# Statistical radiative association of CH₃⁺ and H₂O

## Question

An ion A and a molecule B are captured into an excited complex, which either dissociates again at the rate $k_d$ or is stabilised by emitting a photon at the rate $k_r$:

$$\mathrm{CH_3^+ + H_2O}\;\rightleftharpoons\;(\mathrm{CH_3OH_2^+})^*\;\longrightarrow\;\mathrm{CH_3OH_2^+}+\text{photon}.$$

**(a)** Derive the thermal association coefficient $k_{\rm ra}$ from rate equations and detailed balance, with its limits for slow and fast emission.

**(b)** Derive it again from quantum scattering theory, without rate equations or chemical equilibrium.

**(c)** State what each route assumes.

**(d)** Evaluate the result for a model of this reaction.

## Conventions and the result to be shown

The reactants are dilute ideal gases of number densities $n_A$ and $n_B$, thermal in translation and in their internal states at temperature $T$, and $\beta=1/k_BT$. Product forms at the rate $k_{\rm ra}n_An_B$ per unit volume, and complexes form at the rate $k_{\rm cap}n_An_B$. The emission rate $k_r$ is taken to be the same for all levels of the complex that are reached, and each emission leaves a stable product.

The energy $E$ is measured in the centre-of-mass frame from the dissociation threshold, where A and B are far apart, at rest and in their ground levels. The internal partition functions $Q_A$ and $Q_B$ are measured from these ground levels. With the reduced mass $\mu=m_Am_B/(m_A+m_B)$, the partition function of relative translation per unit volume is

$$\Phi=\left(\frac{2\pi\mu k_BT}{h^2}\right)^{3/2}.$$

The energy $E$ and the total angular momentum $J$ are conserved until the complex decays. Its density of levels $\rho(E,J)$ refers to one projection of $J$, so each level has the weight $2J+1$. A *channel* $c$ is one combination of internal states of A and B and of orbital angular momentum, coupled to the given $J$ and projection. The *open region* is the set of $(E,J)$ with $k_d(E,J)>0$. Define

$$Q^*=\sum_J(2J+1)\int_{\rm open}\rho\,e^{-\beta E}\,dE,\qquad K=\frac{Q^*}{\Phi\,Q_AQ_B},\tag{1}$$

and the Boltzmann average over the same states,

$$\langle X\rangle_*=\frac1{Q^*}\sum_J(2J+1)\int_{\rm open}X\,\rho\,e^{-\beta E}\,dE .$$

Both $Q^*$ and $\langle k_d\rangle_*$ are taken to be finite. The result to be shown is

$$k_{\rm ra}=K\left\langle\frac{k_dk_r}{k_d+k_r}\right\rangle_*,\qquad k_{\rm cap}=K\langle k_d\rangle_* .\tag{2}$$

For slow emission, $k_r\ll k_d$, it reduces to

$$k_{\rm ra}\to k_{\rm slow}=k_r\left(\frac{h^2}{2\pi\mu k_BT}\right)^{3/2}\frac{Q^*}{Q_AQ_B},\tag{3}$$

and for fast emission it saturates at $k_{\rm cap}$. If $k_d$ has one value throughout the open region, (2) becomes

$$k_{\rm ra}=k_{\rm cap}\,\frac{k_r}{k_d+k_r}.\tag{4}$$

## (a) First derivation: rate equations and detailed balance

### Step 1. The steady state

Sort the complexes into cells of given $J$ and of energy between $E$ and $E+dE$. The statistical premise is that all complexes of a cell dissociate with one first-order rate $k_d(E,J)$, whatever their age and the channel that formed them. Let $f(E,J)\,dE$ be the rate coefficient for capture into the cell, so that $k_{\rm cap}=\sum_J\int f\,dE$. The number density $n^*(E,J)\,dE$ of complexes in the cell obeys

$$\frac{dn^*}{dt}=f\,n_An_B-(k_d+k_r)\,n^* .$$

For constant reactant densities and an initially empty cell,

$$n^*=\frac{f\,n_An_B}{k_d+k_r}\left[1-e^{-(k_d+k_r)t}\right].$$

At times long compared with $1/(k_d+k_r)$ the bracket tends to 1. Product then forms at the rate $\sum_J\int k_rn^*\,dE$, which gives

$$k_{\rm ra}=\sum_J\int f(E,J)\,\frac{k_r}{k_d+k_r}\,dE .\tag{5}$$

Each cell contributes its capture coefficient times the probability that emission comes before dissociation.

### Step 2. The equilibrium population of a cell

Take $f$ and $k_d$ to be unaffected by the coupling to radiation. They can then be related in a gas in which emission is switched off and chemical equilibrium holds.

In an ideal gas of mass $m$ and chemical potential $\zeta$, an internal state of energy $\varepsilon$ has the number density $\phi(m)\,e^{\beta(\zeta-\varepsilon)}$, where $\phi(m)=(2\pi mk_BT/h^2)^{3/2}$. Summing over the states of each reactant, and over those of one cell of the complex C, gives

$$n_A=\phi(m_A)\,Q_A\,e^{\beta\zeta_A},\qquad n_B=\phi(m_B)\,Q_B\,e^{\beta\zeta_B},$$

$$n^*_{\rm eq}=\phi(m_A+m_B)\,(2J+1)\,\rho\,e^{-\beta E}\,e^{\beta\zeta_C}.$$

Equilibrium requires $\zeta_C=\zeta_A+\zeta_B$. The definition of $\mu$ gives $\phi(m_A)\phi(m_B)/\phi(m_A+m_B)=\Phi$. Hence

$$\frac{n^*_{\rm eq}}{n_An_B}=\frac{(2J+1)\,\rho\,e^{-\beta E}}{\Phi\,Q_AQ_B}.\tag{6}$$

### Step 3. Detailed balance

The cells exchange no population, so in equilibrium capture and dissociation balance in each of them: $f\,n_An_B=k_d\,n^*_{\rm eq}$. With (6),

$$f(E,J)=k_d\,\frac{(2J+1)\,\rho\,e^{-\beta E}}{\Phi\,Q_AQ_B}.\tag{7}$$

A cell with $k_d=0$ has $f=0$ and is never filled, even if it lies above threshold. This is why (1) is restricted to the open region. Summing (7) over the cells gives $k_{\rm cap}=K\langle k_d\rangle_*$, and inserting (7) into (5) gives the first formula of (2).

### Step 4. The dissociation rate from a count of channels

In one channel the radial motion has $dr\,dp/h$ states in an element of phase space. The number of incoming states that cross a large sphere per unit time is therefore $(p/\mu)\,dp/h=dE/h$. For a pair in a volume $\Omega$, each state is occupied with probability $e^{-\beta E}/(\Omega\Phi Q_AQ_B)$, and there are $n_An_B\Omega^2$ pairs. Let $\tau_c$ be the capture probability in channel $c$ and $N(E,J)=\sum_c\tau_c$. The number of captures per unit time and volume then gives

$$f(E,J)=\frac{(2J+1)\,N\,e^{-\beta E}}{h\,\Phi\,Q_AQ_B}.$$

Comparison with (7) yields the Rice–Ramsperger–Kassel–Marcus (RRKM) relation

$$k_d=\frac{N}{h\rho}.\tag{8}$$

With $N_r=h\rho k_r$, the result (2) takes the form

$$k_{\rm ra}=\frac{1}{h\Phi Q_AQ_B}\sum_J(2J+1)\int_{\rm open}\frac{N\,N_r}{N+N_r}\,e^{-\beta E}\,dE .\tag{9}$$

### Step 5. The two limits

Let $\langle X\rangle_{\rm cap}=\langle k_dX\rangle_*/\langle k_d\rangle_*$ be the average with the capture weight $f$. Since $k_{\rm slow}=k_rK$, equation (2) can be written in two ways:

$$1-\frac{k_{\rm ra}}{k_{\rm slow}}=\left\langle\frac{k_r}{k_d+k_r}\right\rangle_*,\qquad 1-\frac{k_{\rm ra}}{k_{\rm cap}}=\left\langle\frac{k_d}{k_d+k_r}\right\rangle_{\rm cap}.\tag{10}$$

Both averaged fractions lie between 0 and 1. The first tends to zero at each point of the open region as $k_r\to0$, so the dominated convergence theorem gives (3). The capture probabilities have dropped out: multiplying all $\tau_c$ by a common factor multiplies $f$ and $k_d$ alike and leaves the population (6) unchanged. Capture still enters (3) through the boundary of the open region.

The second fraction tends to zero as $k_r\to\infty$, and the same theorem gives $k_{\rm ra}\to k_{\rm cap}$.

Between the limits, Jensen's inequality supplies bounds. As functions of $k_d$, the quantity $k_dk_r/(k_d+k_r)$ is concave and $k_r/(k_d+k_r)$ is convex, their second derivatives being $-2k_r^2/(k_d+k_r)^3$ and $2k_r/(k_d+k_r)^3$. Applying the first property to (2) and the second to (5) gives

$$\frac{k_{\rm cap}\,k_r}{\langle k_d\rangle_{\rm cap}+k_r}\;\le\;k_{\rm ra}\;\le\;\frac{k_{\rm cap}\,k_r}{\langle k_d\rangle_*+k_r}.\tag{11}$$

Thus (4) with the Boltzmann average of $k_d$ is an upper bound on the thermal rate. By (8), raising $\rho$ at fixed $N$ and $k_r$ lowers $k_d$, and the lower bound then forces $k_{\rm ra}$ towards $k_{\rm cap}$. This saturation is a property of (2). The limiting form (3) does not saturate, and it exceeds $k_{\rm cap}$ once $k_r>\langle k_d\rangle_*$.

## (b) Second derivation: scattering with absorption

### Step 1. From probabilities to a rate coefficient

Let $P_c(E,J)$ be the probability that a collision entering in channel $c$ ends in emission. Consider a pair $i$ of reactant levels with degeneracy $g_i$ and internal energy $\varepsilon_i$, at the collision energy $\varepsilon=E-\varepsilon_i$. The partial-wave expansion gives the cross section

$$\sigma_i=\frac{\pi\hbar^2}{2\mu\varepsilon\,g_i}\sum_J(2J+1)\sum_{c\in i}P_c .$$

Its average over the Maxwell distribution and the reactant levels is

$$k_{\rm ra}=\sum_i\frac{g_ie^{-\beta\varepsilon_i}}{Q_AQ_B}\sqrt{\frac{8}{\pi\mu}}\;\beta^{3/2}\int_0^\infty\varepsilon\,\sigma_i\,e^{-\beta\varepsilon}\,d\varepsilon .$$

The factors $g_i$ and $\varepsilon$ cancel, the exponentials combine to $e^{-\beta E}$, and the constants give

$$\sqrt{\frac{8}{\pi\mu}}\;\beta^{3/2}\,\frac{\pi\hbar^2}{2\mu}=\frac{1}{h\Phi}.$$

With $P(E,J)=\sum_cP_c$, summed over the channels accessible at $E$,

$$k_{\rm ra}=\frac{1}{h\Phi Q_AQ_B}\sum_J(2J+1)\int P(E,J)\,e^{-\beta E}\,dE .\tag{12}$$

### Step 2. The scattering state

Fix $J$ and its projection, and take the group of $M=\rho\,\Delta E$ levels of the complex in a window $\Delta E$. The window is taken to be narrow compared with $k_BT$ and wide compared with the level widths. Each group is taken to absorb within its own window, independently of the other groups.

The levels are described by a Hermitian $M\times M$ matrix $H$. A column vector $W_c$, constant in energy, couples them to the energy-normalised waves of channel $c$. The channels have no direct coupling to each other or to the radiation. Emission removes amplitude irreversibly and adds $-i\hbar k_r/2$ to each level energy.

Let $\psi$ be the vector of level amplitudes and $\chi_{c'}(E')$ the continuum amplitudes. The stationary Schrödinger equation reads

$$\left(E-H+\tfrac{i}{2}\hbar k_r\right)\psi=\sum_{c'}\int W_{c'}\,\chi_{c'}(E')\,dE',\qquad (E-E')\,\chi_{c'}(E')=W_{c'}^\dagger\psi .$$

For a wave incident in channel $c$, with outgoing scattered waves, the second equation has the solution

$$\chi_{c'}(E')=\delta_{cc'}\,\delta(E-E')+\frac{W_{c'}^\dagger\psi}{E-E'+i0}.$$

Insert this into the first equation. The principal-value part of the integral is a Hermitian shift, which is included in $H$. The pole contributes $-i\pi\sum_{c'}W_{c'}W_{c'}^\dagger\psi$. Therefore

$$\psi=G\,W_c,\qquad G=\left(E-H+\tfrac i2\Gamma+\tfrac i2\hbar k_r\right)^{-1},\qquad \Gamma=2\pi\sum_cW_cW_c^\dagger .\tag{13}$$

An energy-normalised wave carries the incoming flux $1/h$, and emission removes probability at the rate $k_r\psi^\dagger\psi$. Their ratio is $P_c=hk_r\,\psi^\dagger\psi$. Summing over the channels gives

$$P(E,J)=\hbar k_r\,\mathrm{tr}\left(G\,\Gamma\,G^\dagger\right).\tag{14}$$

### Step 3. The area under the absorption curve

The Boltzmann factor is constant across a window, so (12) requires the area $\int P\,dE$ of each group. Introduce the propagator of the levels without emission,

$$U(t)=\exp\left[-\frac{i}{\hbar}\left(H-\tfrac i2\Gamma\right)t\right].$$

The matrix $G$ is a Fourier transform of it:

$$G(E)=\frac{1}{i\hbar}\int_0^\infty e^{iEt/\hbar}\,e^{-k_rt/2}\,U(t)\,dt .$$

The integral converges because $k_r>0$ and $\Gamma$ has no negative eigenvalue. Using $\int e^{iE(t-t')/\hbar}\,dE=2\pi\hbar\,\delta(t-t')$ in (14) gives

$$\int P\,dE=2\pi k_r\int_0^\infty e^{-k_rt}\,\mathrm{tr}\left(U\,\Gamma\,U^\dagger\right)dt .$$

Now define $S(t)=\mathrm{tr}(UU^\dagger)/M$. It is the probability, averaged over the $M$ levels, that a complex prepared at time zero has not dissociated by time $t$ in the absence of emission. On differentiating $UU^\dagger$ the terms in $H$ cancel, which leaves

$$\frac{dS}{dt}=-\frac{\mathrm{tr}\left(U\,\Gamma\,U^\dagger\right)}{M\hbar}.$$

The area is therefore

$$\int P\,dE=h\,k_rM\int_0^\infty e^{-k_rt}\left(-\frac{dS}{dt}\right)dt .\tag{15}$$

No condition on the ratio of level width to level spacing has been used, so (15) holds for overlapping as well as for isolated resonances.

### Step 4. Slow emission

An eigenvector of $H$ that is coupled to no channel neither decays nor absorbs, so the groups outside the open region contribute nothing. Inside the open region, every eigenvector of $H$ is taken to be coupled to some channel. Each group there has $S(0)=1$ and $S(\infty)=0$, so $-dS/dt$ is a normalised distribution of dissociation times.

As $k_r\to0$ the integral in (15) tends to 1, and the area tends to $hk_rM$. Each level then contributes the area $hk_r$, whatever its coupling to the channels. Summing over the groups in (12), with $M=\rho\,\Delta E$, gives

$$k_{\rm ra}\to\frac{k_r}{\Phi Q_AQ_B}\sum_J(2J+1)\int_{\rm open}\rho\,e^{-\beta E}\,dE=\frac{k_r\,Q^*}{\Phi\,Q_AQ_B},$$

which is (3).

### Step 5. Arbitrary emission rate

Now add the statistical premise that each group decays exponentially, $S(t)=e^{-k_dt}$. The integral in (15) equals $k_d/(k_d+k_r)$. Dividing the area by $\Delta E$ gives the mean absorption in the window,

$$\bar P=h\rho\,\frac{k_dk_r}{k_d+k_r}.\tag{16}$$

Inserting (16) into (12) gives the first formula of (2).

In this route capture is defined as the absorption found when each complex radiates before it can dissociate, that is, as the limit $k_r/k_d\to\infty$ of (16). The summed capture probability is then $N=h\rho k_d$, which reproduces (8). Inserting this limit into (12) gives $k_{\rm cap}=K\langle k_d\rangle_*$. Both formulas of (2) have thus been obtained without an equilibrium between complexes and reactants.

## (c) What each route assumes

**Both routes** take thermal, dilute, ideal reactants and a complex that meets no third body during its life. They conserve $E$ and $J$ until it decays. They allow it two fates, return to A + B and emission, and they count each emission as stabilising. The inverse process, absorption of a photon by the product, is left out.

**The first route** assumes in addition:

1. Populations describe the complex, with no coherence between its levels.
2. Each cell has one dissociation rate, independent of age and of the channel of formation. This premise enters in the first step, so this route uses it for (3) as well as for (2).
3. The reactant densities stay constant while the steady state is established.
4. The coefficients $f$ and $k_d$ are the same in the reacting gas as in the equilibrium gas without emission.

**The second route** assumes in addition:

1. The complex is a set of discrete levels, through which all scattering between channels and all emission proceed. In the open region, every eigenvector of $H$ is coupled to some channel.
2. The levels fall into independent groups with constant couplings, in windows wider than the level widths and narrower than $k_BT$.
3. Emission is an irreversible damping, equal for all levels of a group.
4. The survival probability is exponential, and capture is the fast-emission limit of the resulting formula. This premise enters in Step 5, so this route uses it for (2) but not for (3).

The effect of the last premise follows from (15). Suppose that a group decays as a mixture, $S=\sum_jw_je^{-k_jt}$, with positive weights of sum 1 and mean rate $k_d=\sum_jw_jk_j$. Concavity gives

$$\int_0^\infty e^{-k_rt}\left(-\frac{dS}{dt}\right)dt=\sum_j\frac{w_jk_j}{k_j+k_r}\le\frac{k_d}{k_d+k_r}.$$

Both sides tend to 1 for slow emission and behave as $k_d/k_r$ for fast emission. A spread of rates within a cell therefore leaves the two limits unchanged and lowers the rate between them. For equal weights at $k_d/2$ and $3k_d/2$, and $k_r=k_d$, the integral is $7/15$ in place of $1/2$.

## (d) A model of CH₃⁺ + H₂O

The masses are 15 amu and 18 amu. All other parameters are assumed, and the results are those of the model.

### Capture

The reactants attract through an isotropic potential $-C/r^4$ with no permanent-dipole term. Here $C=\alpha'e^2/(8\pi\varepsilon_0)$, with an assumed polarisability volume $\alpha'$ of 1.5 Å³. The angular momenta of the fragments are omitted from the angular-momentum balance, so $J$ is the orbital angular momentum, and $u=J(J+1)$ is treated as continuous.

The effective potential $\hbar^2u/(2\mu r^2)-C/r^4$ has its maximum at $r^2=4\mu C/(\hbar^2u)$, with the height

$$E_J=\frac{\hbar^4u^2}{16\mu^2C}.$$

Take $\tau_c=1$ for collision energies above this barrier and $\tau_c=0$ below it. The open region is then $E>E_J$. Since $(2J+1)\,dJ=du$, the sum over $J$ produces the factor

$$Z=\int_0^\infty e^{-\beta E_J}\,du=\frac{2\mu\sqrt{\pi Ck_BT}}{\hbar^2}.$$

The reactants are classical spherical tops with frozen vibrations, and with symmetry numbers and nuclear spin omitted. Their assumed rotational constants $B_A$ and $B_B$ are 1 meV and 2 meV. A top has $4j^2\,dj$ states at the energy $Bj^2$, so its partition function is $\sqrt\pi\,(k_BT/B)^{3/2}$. Counting the states of both tops with total rotational energy below $E-E_J$ gives

$$Q_AQ_B=\frac{\pi(k_BT)^3}{(B_AB_B)^{3/2}},\qquad N=\frac{\pi(E-E_J)^3}{6\,(B_AB_B)^{3/2}}=Q_AQ_B\,\frac{x^3}{6},$$

where $x=\beta(E-E_J)$.

### The complex

The seven atoms are assumed to form a nonlinear complex with $s$ = 15 harmonic modes, of one assumed quantum $\hbar\omega$ = 150 meV. The threshold is assumed to lie $q$ = 20 quanta above the ground level, a depth $D=q\hbar\omega$ of 3.0 eV. Each vibrational level is given an assumed number $g_{\rm rot}$ = 50 of rotational sublevels at each $J$. A mode holding $v$ quanta emits at the rate $va_1$, with an assumed $a_1$ = 50 s⁻¹.

The model holds $\rho$ and $k_r$ at their threshold values for all $E$ and $J$. Counting the ways to share $q$ quanta among $s$ modes, spreading these levels over $\hbar\omega$, and adding the emission rates of the modes gives

$$\rho=\frac{g_{\rm rot}}{\hbar\omega}\binom{q+s-1}{s-1},\qquad k_r=q\,a_1 .$$

The values are $\rho$ = 4.64 × 10¹¹ eV⁻¹ and $k_r$ = 1000 s⁻¹, so that $N_r$ = 1.92.

### The rate coefficient

In the variables $u$ and $x$ the integrals factorise. Equation (1) gives $Q^*=\rho\,k_BT\,Z$. With $\int_0^\infty x^3e^{-x}\,dx=6$, equations (2), (3) and (8) give

$$k_{\rm cap}=\frac{k_BT\,Z}{h\Phi}=2\pi\sqrt{\frac{2C}{\mu}},\qquad k_{\rm slow}=\lambda\,k_{\rm cap},\qquad \lambda=\frac{h\rho k_r}{Q_AQ_B}.$$

The capture coefficient is the Langevin coefficient, here 1.00 × 10⁻⁹ cm³ s⁻¹ at each temperature. It appears in $k_{\rm slow}$ because $C$ fixes the boundary of the open region, and hence $Z$. Equation (9) becomes

$$k_{\rm ra}=k_{\rm cap}\,F(\lambda),\qquad F(\lambda)=\int_0^\infty\frac{\lambda\,x^3}{x^3+6\lambda}\,e^{-x}\,dx .\tag{17}$$

The dissociation rate is $k_d=k_rx^3/(6\lambda)$. Its two averages are $\langle k_d\rangle_*=k_r/\lambda$ and $\langle k_d\rangle_{\rm cap}=20\,k_r/\lambda$, the factor being $6!/(3!)^2$. The bounds (11) therefore read

$$\frac{\lambda}{\lambda+20}\le F(\lambda)\le\frac{\lambda}{\lambda+1}.\tag{18}$$

Replacing $e^{-x}$ by 1 in the first average of (10) bounds the shortfall from the slow-emission limit:

$$1-\frac{k_{\rm ra}}{k_{\rm slow}}\le\int_0^\infty\frac{6\lambda\,dx}{x^3+6\lambda}=\frac{2\pi}{3\sqrt3}\,(6\lambda)^{1/3}.$$

| $T$ (K) | $Q_AQ_B$ | $\lambda$ | $k_{\rm slow}$ (cm³ s⁻¹) | $k_{\rm ra}$ (cm³ s⁻¹) | $k_{\rm ra}/k_{\rm slow}$ |
|---|---|---|---|---|---|
| 50 | 88.8 | 0.0216 | 2.17 × 10⁻¹¹ | 1.26 × 10⁻¹¹ | 0.582 |
| 100 | 711 | 0.00270 | 2.71 × 10⁻¹² | 2.04 × 10⁻¹² | 0.752 |
| 200 | 5690 | 3.37 × 10⁻⁴ | 3.38 × 10⁻¹³ | 2.92 × 10⁻¹³ | 0.863 |

In this model $Q^*$ and $\Phi$ both scale as $T^{3/2}$ and $Q_AQ_B$ scales as $T^3$, so $k_{\rm slow}\propto T^{-3}$. The ratio $k_{\rm ra}/k_{\rm slow}$ rises towards 1 as the temperature increases and $\lambda$ falls.

### Saturation for large, deep complexes

The binomial coefficient in $\rho$ grows with both $s$ and $q$, and $k_r$ grows with $q$. The next table uses further assumed values of $s$ and $q$ at 100 K, with the reactant model and all other parameters held fixed.

| $s$ | $q$ | $D$ (eV) | $\lambda=k_{\rm slow}/k_{\rm cap}$ | $F=k_{\rm ra}/k_{\rm cap}$ |
|---|---|---|---|---|
| 15 | 10 | 1.50 | 1.90 × 10⁻⁶ | 1.85 × 10⁻⁶ |
| 15 | 20 | 3 | 0.00270 | 0.00203 |
| 15 | 30 | 4.50 | 0.334 | 0.100 |
| 24 | 20 | 3 | 1.86 | 0.273 |
| 33 | 20 | 3 | 244 | 0.935 |

In the first row $k_{\rm ra}$ is 97.3 per cent of the slow-emission value (3). In the last row (3) exceeds the capture coefficient by the factor 244, while (17) gives 93.5 per cent of $k_{\rm cap}$. By (18), $k_{\rm ra}$ tends to $k_{\rm cap}$ from below as growing size or depth makes $\lambda$ large.

The bend from the slow-emission line to the capture limit spreads over several decades of $\lambda$, and at $\lambda=1$, where the two limits cross, $k_{\rm ra}$ is only 20 per cent of either. The figure shows $F(\lambda)$ from (17) between the bounds (18), with points for the last four rows of the table at 100 K. The curve lies close to the upper bound for small $\lambda$ and approaches the lower bound as it saturates.

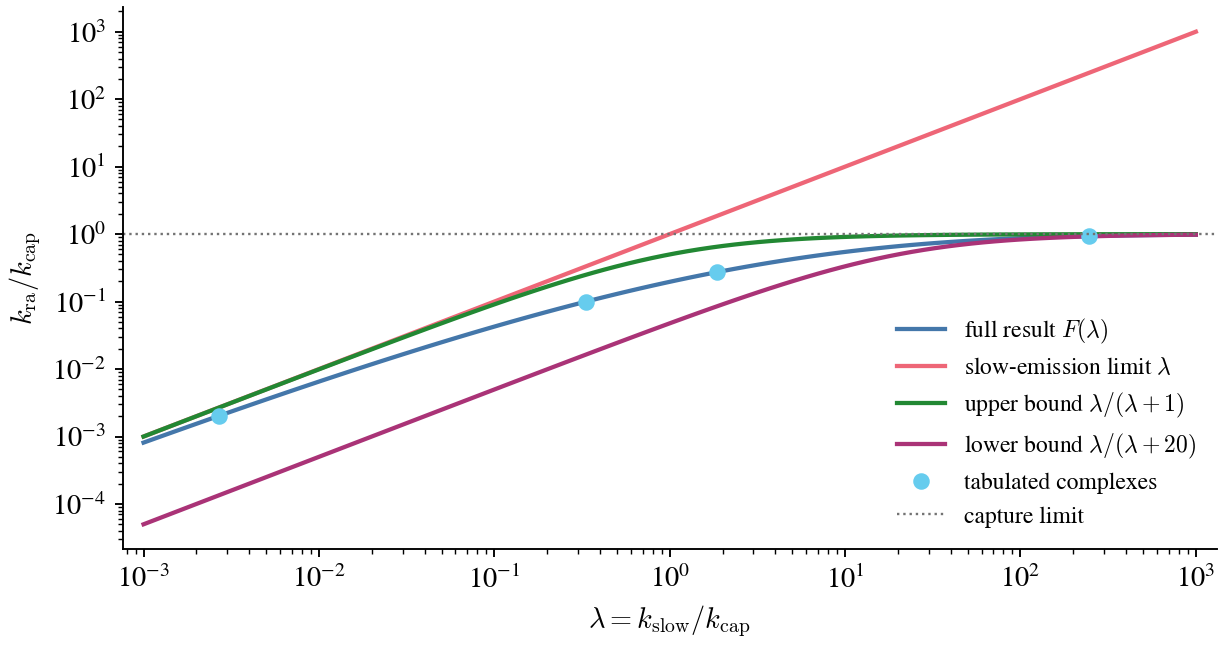

